# Stage vibration, delayed beam correction: what changes what?

## Premises and conventions

- Wafer direct-write stage, one axis. A mechanical mode at $f=$ 2 kHz moves the wafer sinusoidally about its commanded position: $x(t)=A\cos(2\pi f t)$.
- The sensor reads $x$ without error. The beam deflection reproduces the reading without error, but a delay $T$ later. The deflection does not act back on the stage.
- Beam displacement $b(t)$ is counted positive in the same direction as $x$. Placement error: $e(t)=x(t)-b(t)$. Without correction $b=0$ and $e=x$.
- Residual ratio $r$: amplitude of $e$ divided by $A$. Correction helps if $r<1$ and harms if $r>1$.
- Model values: assumed delay $T=$ 50 µs, assumed vibration amplitude $A=$ 4 nm.

## The result

Full correction means $b(t)=x(t-T)$. With the phase lag $\varphi=2\pi fT$,

$$e(t)=A\left[\cos(2\pi ft)-\cos(2\pi ft-\varphi)\right]=-2A\,\sin\frac{\varphi}{2}\,\sin\left(2\pi ft-\frac{\varphi}{2}\right).$$

The error keeps the frequency $f$, and its amplitude gives

$$r=2\left|\sin(\pi fT)\right|.$$

**Picture.** Draw $x$ and $b$ as two arrows of equal length with the angle $\varphi$ between them. The error is the chord joining their tips. At $\varphi=60^\circ$ the triangle is equilateral, so the chord is as long as the arrows: $r=1$.

**Limit.** As $fT$ grows from zero, $r$ first reaches 1 at $\pi fT=\pi/6$. Hence correction first becomes harmful above

$$f_L=\frac{1}{6T}.$$

The harmful band is $1/6<fT<5/6$, with its maximum $r=2$ at $fT=1/2$. The pattern repeats whenever $fT$ grows by 1.

**Baseline.** $fT=$ 0.100, so $r=$ 0.618 and the error amplitude is 2.47 nm. The limit is $f_L=$ 3.33 kHz, above the mode: correction helps. For this mode the delay may grow to $1/(6f)=$ 83.3 µs before the benefit is gone.

## The question

Starting from the baseline, one item is changed at a time:

1. the delay is halved;
2. the delay is doubled;
3. the moving mass grows by 20 %;
4. the delay grows ninefold;
5. the correction gain is halved;
6. a velocity term is added to the correction.

In each case, does the residual rise or fall, and by how much? What happens to the limit $f_L$?

## Change 1: delay halved

**Reasoning.** The angle between the arrows halves, so the chord shortens: $r$ falls. It does not fall to one half. The sine is concave between 0 and $\pi/2$, so half the angle keeps more than half the sine. The limit varies as $1/T$ and doubles.

**Calculation.** From $\sin y=2\sin(y/2)\cos(y/2)$ with $y=\pi fT$,

$$\frac{r(T/2)}{r(T)}=\frac{1}{2\cos(\pi fT/2)}.$$

This factor is 0.5062. The residual ratio becomes 0.313, the error amplitude 1.25 nm, and the limit 6.67 kHz.

## Change 2: delay doubled

**Reasoning.** The limit halves and drops below the mode frequency. The new $fT$ lies between $1/6$ and $1/2$, inside the harmful band. The correction therefore changes from help to harm. By the same concavity, the residual grows by less than a factor of 2.

**Calculation.**

$$\frac{r(2T)}{r(T)}=2\cos(\pi fT)\qquad\text{for } 0<fT<\tfrac12 .$$

The factor is 1.902, which gives $r=$ 1.18 and an error amplitude of 4.70 nm. The uncorrected error is 4 nm, so switching the correction off improves placement. The limit is now 1.67 kHz.

## Change 3: heavier moving mass

Premises for this change: the mode is a single mass on a spring, the stiffness stays fixed, and the vibration amplitude $A$ is held at its baseline value.

**Reasoning.** The frequency varies as $m^{-1/2}$, so it falls. The same delay is then a smaller part of a period, and $r$ falls. The function $\sin y/y$ decreases between 0 and $\pi$. The residual therefore falls by a smaller fraction than the frequency does. The limit contains $T$ but no mass, so it stays put; the mode moves away from it.

**Calculation.** The mode moves to 1.83 kHz, a drop of 8.71 %. The residual ratio becomes 0.566, a drop of 8.46 %. The error amplitude is 2.26 nm.

## Change 4: delay nine times as long

**Reasoning.** The first guess is a large loss, since the limit falls to one ninth and the mode now lies far beyond it. The guess fails because the vibration is periodic. The new delay is

$$T'=9T=\frac{1}{f}-T .$$

A delay of one full period reproduces $x(t)$. A delay short of a period by $T$ therefore acts as an advance by $T$: $x(t-T')=x(t+T)$. The second arrow leads by the angle by which it lagged before. The chord has the same length, so $r$ does not change.

**Calculation.** $fT'=$ 0.900 lies above $5/6$, outside the harmful band, and $r=$ 0.618 as in the baseline. The limit is 0.370 kHz. It marks the first crossing into harm; a frequency above it can lie in a later helpful band.

**Price.** For $0<fT<1$ the slope is

$$\frac{dr}{df}=2\pi T\cos(\pi fT).$$

Replacing $T$ by $T'$ multiplies the slope at the mode by $-9$. Let the mode frequency now drop by 10 %:

- with the baseline delay, $r$ goes from 0.618 to 0.558;
- with the ninefold delay, $r$ goes from 0.618 to 1.12, and the correction harms.

Equal residuals at one frequency do not mean equal tolerance to a frequency shift.

## Change 5: gain halved

Now $b(t)=g\,x(t-T)$ with $g=1/2$ in place of $g=1$.

**Reasoning.** Two effects compete. With no delay, half gain leaves half the vibration where full gain leaves none: lower gain is worse. With a lag of $90^\circ$ the arrows are perpendicular, the error is a hypotenuse, and the shorter arrow gives the shorter hypotenuse: lower gain is better. The sign of the effect thus depends on the lag, and the crossover has to be located.

**Calculation.** The law of cosines gives

$$r_g^2=1-2g\cos\varphi+g^2 .$$

The difference between full and half gain is

$$r_1^2-r_{1/2}^2=\frac34-\cos\varphi .$$

Full gain is better as long as $\cos\varphi>3/4$, that is, for lags from zero up to 41.4°. The baseline lag is 36°, below the crossover. The residual ratio therefore rises, from 0.618 to 0.664, and the error amplitude becomes 2.66 nm.

For the limit set $r_g=1$. With $g>0$ this gives $\cos\varphi=g/2$, so the first crossing is at

$$f_L(g)=\frac{\arccos(g/2)}{2\pi T}.$$

At $g=1$ this is $1/(6T)$ again. At $g=1/2$ it is 4.20 kHz. Halving the gain worsens the residual at the mode and raises the frequency at which harm begins.

## Change 6: velocity term added

The controller also receives the stage velocity, without error and with the same delay, and extrapolates:

$$b(t)=x(t-T)+T\,\dot x(t-T).$$

**Reasoning.** This is the first-order Taylor expansion of $x(t)$ about $t-T$. Its remainder is at most $\tfrac12T^2$ times the largest $|\ddot x|$, which is $(2\pi f)^2A$. Hence

$$r_v\le\frac{\varphi^2}{2}.$$

For the baseline lag the bound is 0.197, below the baseline residual ratio of 0.618. The residual must fall.

**Calculation.** In complex form $r_v=\left|1-(1+i\varphi)e^{-i\varphi}\right|$, so

$$r_v^2=2+\varphi^2-2(\cos\varphi+\varphi\sin\varphi).$$

The value is $r_v=$ 0.195, within the bound, and the error amplitude is 0.781 nm. The slope

$$\frac{d(r_v^2)}{d\varphi}=2\varphi(1-\cos\varphi)$$

is never negative for $\varphi>0$. The residual thus crosses 1 once, at $\varphi=$ 1.46 rad. The limit rises to 4.64 kHz. Above it no helpful band returns, in contrast to correction by position alone.

Full gain, half gain and full gain with the velocity term are compared by their residual ratio $r$ as the mode frequency varies, with the delay fixed at 50 µs. At the baseline mode, 2 kHz, half gain leaves the largest residual of the three and the velocity term the smallest. Yet full gain is the first to cross $r=1$ as the frequency rises, followed by half gain and then by the velocity term.

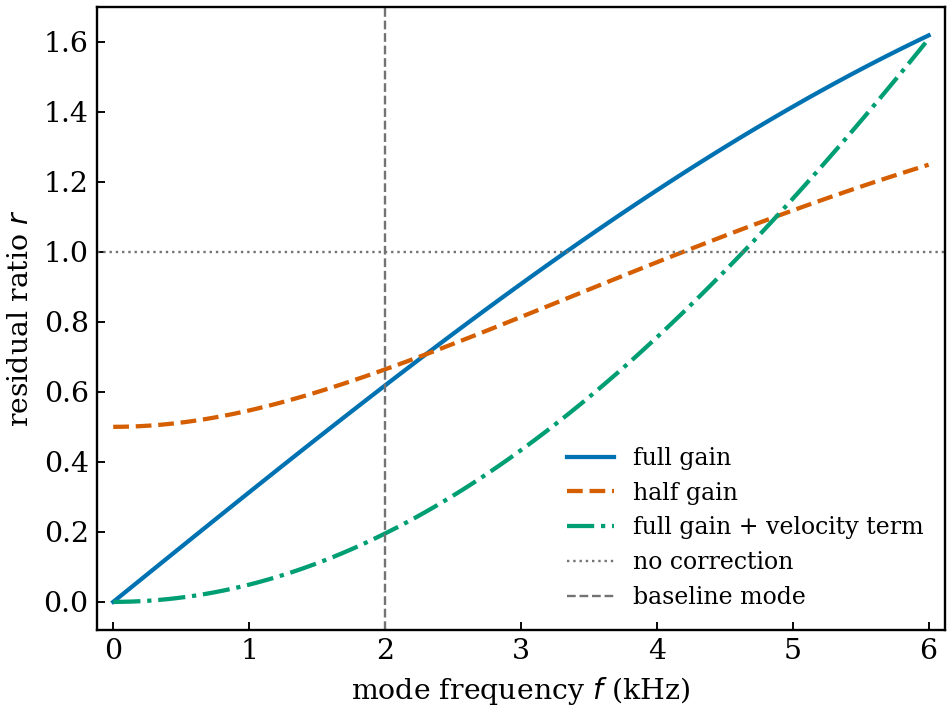

## Summary

| Case | $r$ at the mode | Error amplitude (nm) | First harmful above (kHz) |
|---|---|---|---|
| Baseline | 0.618 | 2.47 | 3.33 |
| 1. Delay halved | 0.313 | 1.25 | 6.67 |
| 2. Delay doubled | 1.18 | 4.70 | 1.67 |
| 3. Heavier mass | 0.566 | 2.26 | 3.33 |
| 4. Delay ninefold | 0.618 | 2.47 | 0.370 |
| 5. Gain halved | 0.664 | 2.66 | 4.20 |
| 6. Velocity term | 0.195 | 0.781 | 4.64 |

- For full position correction, $f$ and $T$ enter $r$ through the product $fT$ alone. Equal relative changes of either have the same effect on $r$, but a change of $T$ also moves $f_L$.
- The amplitude $A$ cancels from $r$ and from $f_L$. Doubling $A$ doubles every entry in the third column and leaves the other two numerical columns as they are.